# Predicting Euler's error from the switching rate

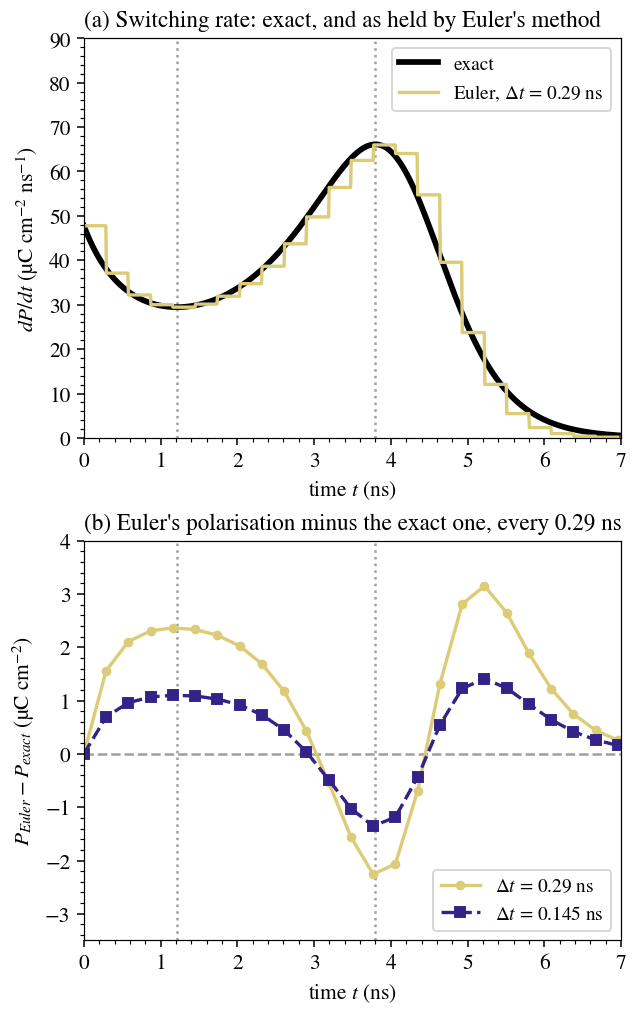

**Problem.** A single-domain Landau–Khalatnikov model, with parameters close to those of aluminium scandium nitride, switches its polarisation $P$ under a constant field of 8.6 MV/cm. (A real film would be near or beyond breakdown.) The rate $r=dP/dt$ depends on $P$ alone. Euler's method holds $r$ fixed during each step $\Delta t$.

1. From the black curve in (a), predict where the error in (b) vanishes and where it turns.
2. Choose a step that keeps the error below 0.5 µC cm⁻² throughout.

**Solution 1.** Treat the error as a time lead $s$: for small errors, $P_{Euler}-P_{exact}\approx r\,s$. This works because the equation contains no explicit time, so a solution displaced slightly in $P$ is the same solution shifted in time.

Each step omits the term $\tfrac12\Delta t^2\,dr/dt$, which changes the lead by $-\tfrac12\Delta t^2\,(dr/dt)/r$. Summed over the steps, this gives a logarithm:

$$P_{Euler}-P_{exact}\approx\frac{\Delta t}{2}\,r\,\ln\frac{r_0}{r},$$

where $r_0$ is the starting rate. To leading order, the error depends only on the present rate and the starting one.

*Zeros.* Lay a ruler across (a) at the height where the black curve starts. It meets the curve twice more. Drop from those two points into (b): the error curves change sign close by, and at the first crossing the shorter step lands nearer the prediction.

*Turning points.* Differentiating gives

$$\frac{\Delta t}{2}\,\frac{dr}{dt}\left(\ln\frac{r_0}{r}-1\right)=0.$$

The first factor that can vanish, $dr/dt$, gives the two dotted lines. The bracket gives a third point, at $r=r_0/e\approx48/2.72\approx18$ µC cm⁻² ns⁻¹. Find that height on the falling side of the black curve, then look below it: there is the late positive peak, although the rate has no extremum there.

**Solution 2.** Which extreme limits the step? In (b) the late peak is the largest for both steps, but compare how the extremes shrink when $\Delta t$ is halved. The late peak drops to less than half its height, while the trough keeps more than half its depth. Their order should therefore reverse at smaller steps.

The formula confirms this. With $\Delta t$ in ns and errors in µC cm⁻²:

- trough, $r\approx66$: $\tfrac12(66)\ln(66/48)\,\Delta t\approx10.5\,\Delta t$
- late peak: $\tfrac12(48/2.72)\,\Delta t\approx8.8\,\Delta t$

The trough decides: $\Delta t<0.5/10.5\approx0.048$ ns. Take **0.045 ns**, about a third of the shorter step drawn.

**Result to keep.** For this kind of equation, Euler's error need not pile up with the number of steps. It can cancel in mid-switch, when the rate returns to its starting value, and it fades as the polarisation settles.

Timing: the calculation behind this took 0.08 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
